\section{Radical penetration with first-order sidewall loss}

Fluorine atoms enter a round via from the plasma, strike its fluorocarbon-coated wall many times, and may recombine there before they reach the floor. The model via has diameter $w$, depth $L$ and aspect ratio $A=L/w$. The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=L$. The result derived below is
\begin{equation}
\frac{n(L)}{n(0)}=\frac{1}{\cosh p+b\,\sinh p},\qquad p=A\sqrt{3s},\qquad b=\frac{S}{4}\sqrt{\frac{3}{s}} .
\label{eq:result}
\end{equation}
Here $n$ is the number density of F atoms, $s$ is the probability that an atom is lost in one impact on the sidewall, and $S$ is the probability that it is consumed in one impact on the floor. The associated penetration length is
\begin{equation}
\lambda=\frac{w}{\sqrt{3s}},\qquad p=\frac{L}{\lambda}.
\label{eq:lambda}
\end{equation}

\section{Model and conventions}

Both derivations use the following premises.
\begin{itemize}
\item Atoms collide with the surfaces of the via and not with each other or with other gas particles.
\item An atom that survives an impact leaves the surface in a random direction with the cosine distribution, whatever its direction of arrival.
\item The mean speed $\bar v$ is the same everywhere in the via.
\item The loss probabilities $s$ and $S$ do not depend on the local flux, on position along the wall or across the floor, or on the angle of impact. Loss is therefore first order in the F density.
\item An atom lost by recombination does not return as an F atom, and the coating is not a source of F atoms.
\item The density is in a steady state at fixed depth $L$.
\end{itemize}

For recombination, the first-order premise means that the supply of adsorbed partners on the coating does not change with the F flux. The number $s$ counts all F atoms removed from the gas per F impact, so the partner that refills an emptied adsorption site is included in it.

A gas with isotropic velocities and density $n$ delivers the flux $n\bar v/4$ to a surface. This one-sided flux is counted per unit area and time.

The words ``deep'' and ``small'' refer to one joint limit: $A\to\infty$ and $s\to0$ at fixed $p$, with $S\to0$ at fixed $b$. Hence $s$ is of order $1/A^2$ and $S$ is of order $1/A$. The density then varies over the length $L$, which is much larger than $w$. Equation \eqref{eq:result} is the leading term in this limit.

\section{First derivation: flux through a cross-section}

This route finds the net axial flux from the free flights that cross a plane, and then balances atoms in a thin slice of the via.

\subsection{The axial flux}

Consider a point $P$ in the cross-section at $z$. An atom passes through $P$ at polar angle $\theta$ to the $z$ axis and azimuth $\varphi$. Trace its path backwards to the wall. If $\rho$ is the distance from $P$ to the wall within the cross-section, along the reversed azimuth, the flight began at axial position $z-\rho\cot\theta$.

The wall emits with the cosine law. An atom leaving it therefore has the angular distribution of an isotropic gas whose density is the local $n$, apart from the factor $1-s$, which tends to 1. The net flux through $P$ is
\begin{equation}
J_P=\frac{\bar v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi}\! n(z-\rho\cot\theta)\cos\theta\,\sin\theta\,d\theta .
\end{equation}
Expand the density to first order, $n(z-\rho\cot\theta)\simeq n(z)-\rho\cot\theta\,n'(z)$. The constant term integrates to zero, because as many atoms go down as up. The gradient term gives
\begin{equation}
J_P=-\frac{\bar v}{4\pi}\,n'(z)\int_0^{2\pi}\!\rho\,d\varphi\int_0^\pi\cos^2\theta\,d\theta
=-\frac{\bar v}{8}\,n'(z)\int_0^{2\pi}\!\rho\,d\varphi .
\end{equation}
The first-order expansion is justified as follows. Flights within an angle $\theta_0$ of the axis contribute at most $\theta_0$ to each end of the $\theta$ integral. Flights outside this cone have axial length at most $w\cot\theta_0$, and over that length the gradient is constant in the limit $L/w\to\infty$. Then $\theta_0$ can be taken to zero.

Next average $\rho$ over the cross-section. For a fixed azimuth, divide the disc into parallel chords at distance $x$ from the centre. A chord has length $\ell=\sqrt{w^2-4x^2}$, and the mean of $\rho$ along it is $\ell/2$. Hence
\begin{equation}
\int\rho\,d(\text{area})=\int_{-w/2}^{w/2}\frac{w^2-4x^2}{2}\,dx=\frac{w^3}{3}.
\end{equation}
Division by the area $\pi w^2/4$ yields $\langle\rho\rangle=4w/(3\pi)$. By symmetry this value holds for each azimuth, so the $\varphi$ integral contributes $2\pi\langle\rho\rangle=8w/3$. The flux averaged over the cross-section is
\begin{equation}
J=-D\,n'(z),\qquad D=\frac{\bar v w}{3}.
\label{eq:D}
\end{equation}
This $D$ is the Knudsen diffusivity of a long round tube.

\subsection{Balance in a slice}

A slice of thickness $dz$ has wall area $\pi w\,dz$ and cross-section $\pi w^2/4$. The wall removes $s\,n\bar v/4$ atoms per unit area and time. Inflow minus outflow equals this loss:
\begin{equation}
-\frac{\pi w^2}{4}\frac{dJ}{dz}=\pi w\,\frac{s\,n\bar v}{4}.
\end{equation}
With \eqref{eq:D} this becomes
\begin{equation}
\frac{\bar v w}{3}\,n''=\frac{s\bar v}{w}\,n
\quad\Longrightarrow\quad
n''=\frac{3s}{w^2}\,n=\frac{n}{\lambda^2}.
\label{eq:ode}
\end{equation}
The speed has cancelled. A faster atom diffuses faster and also strikes the wall more often, in the same proportion.

\subsection{Boundary conditions and solution}

At the mouth the density is the given $n(0)$. At the floor the arriving net flux equals the consumption. Since $S$ is small, the one-sided flux on the floor is $n\bar v/4$ to leading order, and
\begin{equation}
-\frac{\bar v w}{3}\,n'(L)=\frac{S\bar v}{4}\,n(L)
\quad\Longrightarrow\quad
\frac{n'(L)}{n(L)}=-\frac{3S}{4w}.
\label{eq:floor}
\end{equation}
Measure distance from the floor and write the general solution of \eqref{eq:ode} as
\begin{equation}
n(z)=n(L)\left[\cosh\frac{L-z}{\lambda}+C\sinh\frac{L-z}{\lambda}\right].
\end{equation}
Its slope at the floor is $n'(L)=-C\,n(L)/\lambda$. Comparison with \eqref{eq:floor} gives
\begin{equation}
C=\frac{3S\lambda}{4w}=\frac{3S}{4\sqrt{3s}}=\frac{S}{4}\sqrt{\frac3s}=b .
\end{equation}
Setting $z=0$ gives $n(0)=n(L)(\cosh p+b\sinh p)$, which is \eqref{eq:result}.

\section{Second derivation: a minimum principle for surface exchange}

This route uses no diffusivity and no flux through a cross-section. It treats the via as a set of surface elements that exchange atoms, and finds the emitted flux by minimising a sum of squares.

\subsection{The exchange equation}

Let $\Gamma(\mathbf x)$ be the flux arriving at a surface point $\mathbf x$ of the wall or floor. Let $\sigma(\mathbf x)$ be the loss probability, equal to $s$ on the wall and $S$ on the floor. The emitted flux is $e=(1-\sigma)\Gamma$. Atoms enter through the mouth with uniform flux $\Gamma_0$ and the cosine distribution.

For two points a distance $r$ apart, the cosine law gives the exchange kernel
\begin{equation}
G(\mathbf x,\mathbf y)=\frac{\cos\theta_x\cos\theta_y}{\pi r^2},
\end{equation}
where the angles are measured from the inward normals. It is symmetric in $\mathbf x$ and $\mathbf y$. The interior of the via is convex, so each point sees all the others. Let $h(\mathbf x)$ be the integral of $G$ over the mouth. All directions seen from $\mathbf x$ end on a surface or on the mouth, so
\begin{equation}
\int G(\mathbf x,\mathbf y)\,dA_y+h(\mathbf x)=1 .
\label{eq:closure}
\end{equation}
The arriving flux is $\Gamma(\mathbf x)=\int G\,e(\mathbf y)\,dA_y+h\,\Gamma_0$. Insert $\Gamma=e+\sigma e/(1-\sigma)$ and use \eqref{eq:closure} to obtain
\begin{equation}
\frac{\sigma}{1-\sigma}\,e(\mathbf x)+\int G\,[e(\mathbf x)-e(\mathbf y)]\,dA_y+h\,[e(\mathbf x)-\Gamma_0]=0 .
\label{eq:exchange}
\end{equation}

\subsection{The functional}

Equation \eqref{eq:exchange} is the condition for a stationary value of
\begin{equation}
\Phi[e]=\frac12\int\frac{\sigma e^2}{1-\sigma}\,dA
+\frac14\iint G\,[e(\mathbf x)-e(\mathbf y)]^2dA_x\,dA_y
+\frac12\int h\,(e-\Gamma_0)^2dA .
\end{equation}
To see this, vary $e$ by $\delta e$. The double integral changes by $\frac12\iint G[e(\mathbf x)-e(\mathbf y)][\delta e(\mathbf x)-\delta e(\mathbf y)]$. By the symmetry of $G$ the two parts are equal, and their sum is the middle term of \eqref{eq:exchange} integrated against $\delta e$. The other two terms follow directly. Each point sees the mouth, so $h>0$ and $\Phi$ is strictly convex. The steady state is its unique minimum.

\subsection{Exchange between wall elements}

Take two wall points with azimuth difference $\psi$ and axial separation $\zeta$. Their separation within the cross-section is $c=w\sin(\psi/2)$, so $r^2=\zeta^2+c^2$. The component of the separation along either inward normal is $\frac w2(1-\cos\psi)=c^2/w$. Therefore
\begin{equation}
G=\frac{c^4}{\pi w^2(\zeta^2+c^2)^2}.
\end{equation}
The mean square axial step between wall impacts in a long tube is the second moment of this kernel. With $dA=\frac w2\,d\psi\,d\zeta$ and
\begin{equation}
\int_{-\infty}^{\infty}\frac{\zeta^2\,d\zeta}{(\zeta^2+c^2)^2}=\frac{\pi}{2c},
\end{equation}
it equals
\begin{equation}
\int\zeta^2G\,dA=\frac w2\int_0^{2\pi}\frac{c^3}{2w^2}\,d\psi
=\frac{w^2}{4}\int_0^{2\pi}\sin^3\frac\psi2\,d\psi=\frac{2w^2}{3}.
\label{eq:moment}
\end{equation}

\subsection{Reduction to one dimension}

Let the emitted flux be a smooth function $f(z)$ that varies over the length $L$, with $|f'|\le M/L$. Because the moment \eqref{eq:moment} converges, $[f(z)-f(z')]^2$ may be replaced by $\zeta^2f'(z)^2$ in the limit. The wall--wall part of $\Phi$ becomes
\begin{equation}
\frac14\,\pi w\,\frac{2w^2}{3}\int_0^L f'^2dz=\frac{\pi w^3}{6}\int_0^Lf'^2dz ,
\end{equation}
which is of order $w^3M^2/L$.

Exchange between floor and wall contributes at a lower order. For axial separation $\zeta>w$ the cosine at the wall is at most $w/\zeta$, so $G\le w/(\pi\zeta^3)$. For $\zeta<w$ the total exchange is at most the floor area. Since $[f(z)-f(L)]^2\le M^2\zeta^2/L^2$, this part of $\Phi$ is at most
\begin{equation}
\frac12\cdot\frac{\pi w^4M^2}{4L^2}\,(1+\ln A).
\end{equation}
Relative to the wall--wall part it is of order $(1+\ln A)/A$ and vanishes in the limit. The mouth term obeys the same bound when $f(0)=\Gamma_0$. A finite mismatch at the mouth, or a finite jump between the floor and the wall next to it, would cost a term of order $w^2$, larger by a factor of order $A$ than the terms kept. The minimum therefore requires $f(0)=\Gamma_0$ and a floor value $f(L)$.

The loss terms have weights $\pi w$ per unit depth on the wall and $\pi w^2/4$ on the floor, with $1-\sigma\to1$. Altogether $\Phi\to\frac{\pi w}{2}\Psi$, where
\begin{equation}
\Psi=\int_0^L\left[\frac{w^2}{3}f'^2+s f^2\right]dz+\frac{wS}{4}f(L)^2 .
\label{eq:psi}
\end{equation}

\subsection{Minimum by completing the square}

Define
\begin{equation}
H(z)=\cosh\frac{L-z}{\lambda}+b\sinh\frac{L-z}{\lambda},\qquad q(z)=-\frac{H'(z)}{H(z)} .
\end{equation}
Since $H''=H/\lambda^2$, the function $q$ satisfies $q^2-q'=1/\lambda^2=3s/w^2$. At the floor, $q(L)=b/\lambda=3S/(4w)$. The identity
\begin{equation}
(f'+qf)^2-(qf^2)'=f'^2+(q^2-q')f^2
\end{equation}
turns \eqref{eq:psi} into
\begin{equation}
\Psi=\frac{w^2}{3}\left[\int_0^L(f'+qf)^2dz+q(0)\Gamma_0^2\right].
\end{equation}
The boundary term at the floor has cancelled, because $\frac{w^2}{3}q(L)=\frac{wS}{4}$. The last term is fixed, so the minimum is reached when $f'=-qf$ throughout. Integration gives
\begin{equation}
\frac{f(L)}{\Gamma_0}=\exp\left(-\int_0^Lq\,dz\right)=\frac{H(L)}{H(0)}=\frac{1}{\cosh p+b\sinh p}.
\end{equation}
At both ends the upward and downward fluxes agree to leading order. The density is thus proportional to $f$ with the same factor $4/\bar v$, and the flux ratio is the density ratio \eqref{eq:result}.

\section{What each route assumes}

The premises listed under ``Model and conventions'' and the joint limit serve both routes. Beyond these, the routes rest on different statements.

\textbf{First route.} The atoms that leave the wall at a given depth are represented by a local density. The net flux is taken to first order in the gradient of that density. The mouth density is prescribed as a boundary value, and the floor condition is imposed by equating net flux and consumption. Conservation in a slice supplies the differential equation. The symmetry of the exchange kernel is not used.

\textbf{Second route.} The exchange kernel is symmetric, which follows from cosine emission. The via is convex, so no pair of points is shadowed. The minimiser is taken to be smooth on the scale $L$. The prescribed quantity is the flux entering through the mouth. The floor condition is not imposed: it results from the weight of the floor in $\Psi$. The speed enters in the last step alone, when flux is converted to density.

The factor 3 under the square root arises in two ways. In the first route it comes from the mean in-plane distance to the wall, through $D=\bar vw/3$. In the second it comes from the mean square step $2w^2/3$ between wall impacts.

\section{Reading the result}

\subsection{Limits}

Since $b\,p=3AS/4$, equation \eqref{eq:result} can be written as
\begin{equation}
\frac{n(0)}{n(L)}=\cosh p+\frac{3AS}{4}\,\frac{\sinh p}{p}.
\end{equation}
Both $\cosh p$ and $\sinh p/p$ increase with $p$. At fixed $A$ and $S$, more sidewall loss therefore lowers the floor density. Three limits follow.
\begin{itemize}
\item Without sidewall loss, $p\to0$ and $n(L)/n(0)\to1/(1+3AS/4)$.
\item With an inert floor, $S=0$ and $n(L)/n(0)=1/\cosh p$.
\item For $p\to\infty$ at fixed $b$, the ratio approaches $2e^{-p}/(1+b)$, and the density at fixed $z/\lambda$ approaches $n(0)e^{-z/\lambda}$. This gives $\lambda$ its name.
\end{itemize}

\subsection{Where the atoms go}

The net flux entering the mouth is
\begin{equation}
J(0)=\frac{D\,n(0)}{\lambda}\,\frac{\sinh p+b\cosh p}{\cosh p+b\sinh p},
\end{equation}
and the flux consumed at the floor is $J(L)=D\,b\,n(L)/\lambda$. The share of the consumed F atoms that react at the floor is
\begin{equation}
\eta=\frac{J(L)}{J(0)}=\frac{b}{\sinh p+b\cosh p}.
\label{eq:share}
\end{equation}
The remainder, $1-\eta$, recombines on the sidewall.

\subsection{A worked via}

Take a model via with $w=$ 40 nm and $A=$ 20, hence a depth of 800 nm. The assumed loss probabilities are $s=$ 0.003 for the coated wall and $S=$ 0.05 for the floor. The numbers below belong to this model.

The penetration length is 422 nm, so $p=$ 1.90, and the floor parameter is $b=$ 0.395. The floor density is 0.213 of the mouth density. Without sidewall loss the same via would have a ratio of 0.571. The table repeats the calculation at other aspect ratios with the same $s$ and $S$.

Sidewall loss makes the floor density fall exponentially in deep vias, whereas without it the decline is much slower; an inert floor raises the density by less than a factor of 1.40. The curves show $n(L)/n(0)$ against $A$ for the full result \eqref{eq:result} at $s=$ 0.003 and $S=$ 0.05, and for the two limits in which either the sidewall loss or the floor loss is removed and the other is kept.

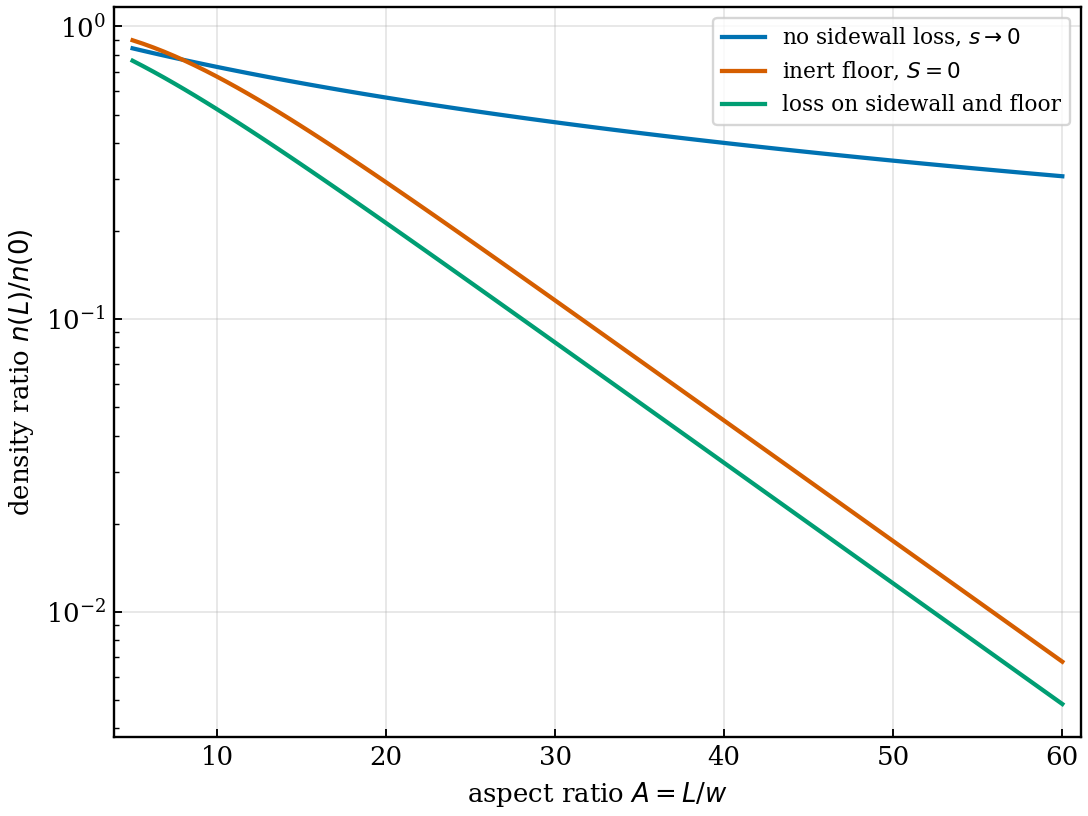

\begin{center}
\begin{tabular}{cccc}
$A$ & $p$ & $n(L)/n(0)$ & floor share $\eta$\\
\hline
10 & 0.949 & 0.521 & 0.235\\
20 & 1.90 & 0.213 & 0.0858\\
40 & 3.79 & 0.0322 & 0.0127
\end{tabular}
\end{center}

\subsection{Finding $s$ from a density ratio}

With an inert floor, the relation $n(L)/n(0)=1/\cosh p$ can be inverted:
\begin{equation}
s=\frac{1}{3A^2}\left[\operatorname{arcosh}\frac{n(0)}{n(L)}\right]^2 .
\end{equation}
A made-up ratio of 0.5 at $A=$ 20 gives $p=$ 1.32 and $s=$ 0.00145. If the floor does consume F atoms, the same ratio corresponds to a smaller $s$, because part of the depletion is then due to the floor.